Desorption into a finite bath with readsorption

Wafers that release a metal into a closed tank raise the metal concentration of the liquid, and the liquid returns part of the metal to the wafers. For linear kinetics and an initially clean, well-mixed bath, the mean surface density N falls from its initial value N₀ as

N(t)/N₀ = r + (1 − r)·exp[−(kd + ka·A/V)·t], with r = 1/[1 + V·kd/(A·ka)].

Readsorption has two effects. The surface approaches its final density at a higher rate, but that final density is no longer zero. The surface is also dirtier at every time t > 0 than it would be without readsorption.

Symbols

N: metal atoms per unit wafer area, averaged over all wetted wafer faces (cm⁻²)
N₀: value of N at t = 0 (cm⁻²)
C: metal atoms per unit volume of liquid (cm⁻³)
A: total wetted area of all wafers in the tank, both faces counted (cm²)
V: volume of liquid in the tank (cm³)
kd: desorption rate constant (s⁻¹)
ka: adsorption rate constant (cm/s)
t: time since immersion (s)

The product ka·C has the unit (cm/s)·(cm⁻³) = cm⁻² s⁻¹. This is a number of atoms per area and time, as is kd·N.

Premises

P1. Linear kinetics. At each point of the wafer surface the local density n obeys dn/dt = −kd·n + ka·C. The constants kd and ka are positive, the same at all points, and constant in time. In particular, the adsorption rate does not depend on how much metal is already on the surface.

P2. Good mixing. At any moment C has one value throughout the liquid, including the liquid that touches the wafers.

P3. Closed system. Every metal atom is either on a wafer or dissolved in the liquid. There is no inflow, no overflow and no uptake by the tank walls. A and V are constant.

P4. Clean start. C = 0 at t = 0, while N₀ > 0.

Step 1. From the local rate to the mean rate

Average the equation of P1 over the area A. The average of n is N. The constants kd and ka are the same at all points by P1, and C is the same at all points by P2, so they pass through the average unchanged:

dN/dt = −kd·N + ka·C.   (1)

The initial contamination therefore need not be uniform. One wafer may start dirtier than another, and equation (1) still holds for the mean density.

Step 2. The atom balance

The wafers hold A·N atoms and the liquid holds V·C atoms. By P3 their sum is constant. By P4 its value at t = 0 is A·N₀. Hence

A·N + V·C = A·N₀,

and solving for the concentration gives

C = (A/V)·(N₀ − N).   (2)

The concentration is proportional to the amount of metal that has left the wafers. The factor A/V converts a loss per area into a gain per volume.

Step 3. One equation for one unknown

Insert (2) into (1):

dN/dt = −kd·N + (ka·A/V)·(N₀ − N).

Two abbreviations shorten the algebra:

b = ka·A/V,   λ = kd + b.

Both have the unit s⁻¹. The constant b is the rate at which a dissolved atom returns to the wafers. To see this, note that the wafers take up A·ka·C atoms per second from a stock of V·C dissolved atoms, and the ratio of the two is ka·A/V. Collecting the terms in N gives

dN/dt = −λ·N + b·N₀.   (3)

The return of atoms from the liquid enters (3) twice. It adds the constant source b·N₀, and it adds b to the decay constant. The second contribution arises because an atom that is on the surface is missing from the liquid and cannot adsorb from there.

Step 4. Integration

Bring λ·N to the left side of (3) and multiply by exp(λt):

exp(λt)·dN/dt + λ·exp(λt)·N = b·N₀·exp(λt).

By the product rule the left side is the derivative of exp(λt)·N. Integrate both sides from 0 to t, with s as the integration variable:

exp(λt)·N(t) − N₀ = b·N₀·∫₀ᵗ exp(λs) ds = (b·N₀/λ)·[exp(λt) − 1].

Multiply by exp(−λt) and divide by N₀:

N(t)/N₀ = exp(−λt) + (b/λ)·[1 − exp(−λt)].

Collect the two terms that contain the exponential:

N(t)/N₀ = b/λ + (1 − b/λ)·exp(−λt).   (4)

Step 5. The residue r

Name the constant term r and write out b and λ:

r = b/λ = (ka·A/V)/(kd + ka·A/V).

Divide numerator and denominator by ka·A/V:

r = 1/[1 + V·kd/(A·ka)].   (5)

With this name, (4) becomes

N(t)/N₀ = r + (1 − r)·exp(−λt),   λ = kd + ka·A/V.   (6)

This is the stated result. Since λ > 0, the exponential tends to zero at long times and N tends to r·N₀. Since kd and b are positive, r lies between 0 and 1.

Step 6. Checks on the solution

Initial value. At t = 0 the exponential is 1, and (6) gives N/N₀ = r + 1 − r = 1.

Initial slope. The derivative of (6) at t = 0 is −(1 − r)·λ·N₀. From r = b/λ follows (1 − r)·λ = λ − b = kd, so the slope is −kd·N₀. Equation (1) gives the same value, because C = 0 at that moment.

Final balance. At long times dN/dt tends to zero, so desorption and adsorption balance: kd·N = ka·C. Inserting (2) gives kd·N = b·(N₀ − N), hence N = b·N₀/(kd + b) = r·N₀, in agreement with (5).

Large bath. If V grows while A, kd and ka stay fixed, b tends to zero. Then r tends to zero, λ tends to kd, and (6) tends to N₀·exp(−kd·t), the law for desorption without return.

Step 7. The concentration in the bath

Equation (6) gives 1 − N/N₀ = (1 − r)·[1 − exp(−λt)]. Insert this into (2):

C(t) = (A·N₀/V)·(1 − r)·[1 − exp(−λt)].   (7)

The concentration rises from zero with the same rate constant λ with which the surface density falls. Both have to share it, because (2) ties them together linearly.

What the residue means

The ratio K = ka/kd is a length. At balance N = K·C, so the surface holds as many atoms per area as a layer of liquid of thickness K. The bath offers a liquid depth h = V/A per unit of wafer area. Dividing the numerator and denominator of r = (ka/h)/(kd + ka/h) by kd/h gives

r = K/(K + h).

The atoms divide between surface and liquid in the ratio K : h. A larger wafer load at fixed V reduces h and raises r. The initial density N₀ does not appear in r. A wafer set that starts ten times dirtier therefore ends ten times dirtier in the same bath.

Faster relaxation, dirtier surface

The two statements about readsorption concern different quantities.

Relaxation. The distance from the final value, as a fraction of its initial size, is

[N(t) − r·N₀]/[N₀ − r·N₀] = exp(−λt).

It shrinks to a chosen fraction ε, with 0 < ε < 1, after the time ln(1/ε)/λ. Since λ = kd + b, a larger b shortens this time.

Surface density. Hold t and kd fixed and ask how N changes with b. Write (4) as

N/N₀ = [b + kd·exp(−λt)]/λ.

The quotient rule, with ∂λ/∂b = 1, gives

∂(N/N₀)/∂b = {λ·[1 − kd·t·exp(−λt)] − b − kd·exp(−λt)}/λ².

In the numerator λ − b = kd, and the remaining terms also carry the factor kd:

∂(N/N₀)/∂b = (kd/λ²)·[1 − (1 + λt)·exp(−λt)].   (8)

The bracket is positive if exp(y) > 1 + y for y = λt > 0. That inequality holds because exp(y) − 1 − y is zero at y = 0 and has the derivative exp(y) − 1, which is positive for y > 0. So N increases with b at every t > 0.

The two findings fit together through the relation (1 − r)·λ = kd. The initial slope is −kd·N₀ whatever the value of b. A larger b shortens the way that N has to fall, from N₀ to r·N₀, and this shorter way is covered at a higher relative rate. No atom leaves the surface sooner because of readsorption.

The difference starts at second order in time. The second derivative of N/N₀ at t = 0 is (1 − r)·λ² = kd·λ = kd² + kd·b, so the first term that contains b in the expansion about t = 0 is kd·b·t²/2. It takes one factor of time to put metal into the liquid and another to bring it back.

Time to reach a target

Let the process require N ≤ s·N₀ with 0 < s < 1. Since N falls steadily toward r·N₀ without reaching it at finite time, the target can be met if and only if r < s. Set (6) equal to s and solve for the exponential:

exp(−λt) = (s − r)/(1 − r).

Taking the logarithm gives the required time

tₛ = (1/λ)·ln[(1 − r)/(s − r)].   (9)

Without readsorption the time would be ln(1/s)/kd. The time in (9) is longer: by (8) the surface with readsorption still lies above the target when the one without has reached it.

The condition r < s also limits the wafer load. In terms of b it reads b/(kd + b) < s, which rearranges to b < kd·s/(1 − s). For m round wafers of diameter D, with both faces wetted and the edges left out of the area, A = m·π·D²/2. Inserting b = ka·A/V gives

m < m* = 2·V·kd·s/[π·D²·ka·(1 − s)].   (10)

For m ≥ m* no immersion time reaches the target in a single bath of volume V.

Changing the bath

Suppose that the wafers spend a time t₁ in one bath and then a time t₂ in a second, clean bath of the same volume and composition. Assume that they carry no liquid across and that N does not change during the transfer. Write f(t) for the right side of (6). The second bath starts with the density N₀·f(t₁), and since (6) is proportional to the initial density, the final density is N₀·f(t₁)·f(t₂).

Compare this with the density N₀·f(t₁ + t₂) after the same total time in one bath. Put E₁ = exp(−λt₁) and E₂ = exp(−λt₂). Then

f(t₁ + t₂) = r + (1 − r)·E₁·E₂,
f(t₁)·f(t₂) = r² + r·(1 − r)·(E₁ + E₂) + (1 − r)²·E₁·E₂.

Subtract the second line from the first. The constant terms give r − r² = r·(1 − r). The terms in E₁·E₂ give (1 − r) − (1 − r)² = r·(1 − r). All terms now share this factor:

f(t₁ + t₂) − f(t₁)·f(t₂) = r·(1 − r)·(1 − E₁ − E₂ + E₁·E₂)
= r·(1 − r)·(1 − E₁)·(1 − E₂).   (11)

The right side is positive for positive t₁ and t₂. Changing to a clean bath thus lowers the final density at equal total time. The gain vanishes when r = 0, because the change acts by removing the metal that could return.

Numerical illustration: zinc on oxide in dilute HCl

A tank holds 50 oxide-covered wafers of diameter 300 mm in 40000 cm³ of dilute HCl. The wafers carry a mean zinc density N₀ = 10¹² cm⁻², the target is 10¹⁰ cm⁻², and the planned immersion time is 300 s. The acid is initially free of zinc.

The rate constants are assumed values of a model system: kd = 0.02 s⁻¹ and ka = 10⁻⁴ cm/s. The results below are results of this model. The acid's composition enters through these two constants.

Area and return rate. With both faces counted, A = 7.07 × 10⁴ cm². The return rate is b = ka·A/V = 1.77 × 10⁻⁴ s⁻¹, and the relaxation rate is λ = kd + b = 0.02018 s⁻¹.

Residue. Equation (5) gives r = 0.00876, so the density tends to r·N₀ = 8.76 × 10⁹ cm⁻². The target fraction is s = 0.0100. Since r < s, the target can be reached. Equation (10) gives the load limit m* = 57.2, which lies above the 50 wafers in the tank.

Density after the planned time. Equation (6) gives N = 1.11 × 10¹⁰ cm⁻², which misses the target. Without readsorption the density would be N₀·exp(−kd·t) = 2.48 × 10⁹ cm⁻², which meets it. The metal returned by the bath decides the outcome here.

Time to target. Equation (9) gives tₛ = 331 s, against 230 s without readsorption.

Bath. After the planned time, (7) gives C = 1.75 × 10¹² cm⁻³. With a zinc atom mass of 65.38 amu this is a mass concentration of 1.90 × 10⁻⁷ kg/m³.

Bath change. Split the planned time into two immersions of 150 s, each in a clean bath of the full volume, under the transfer conditions stated above. The final density is N₀·f(t/2)² = 3.23 × 10⁹ cm⁻². The target is now met within the same total immersion time.

When does the zinc density reach the target in a single bath, with a bath change, and without readsorption? The plot shows the late part of N(t) for 50 wafers and 40000 cm³ of acid per bath, with kd = 0.02 s⁻¹, ka = 10⁻⁴ cm/s for the two curves with readsorption, and the bath change at 150 s. The single-bath curve levels off just below the target and crosses it only after the planned time, whereas the other two curves cross it before.

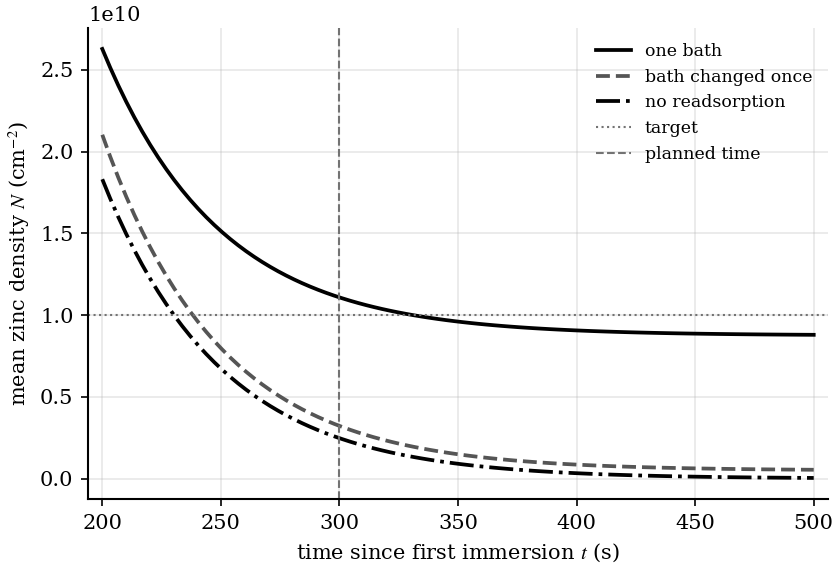

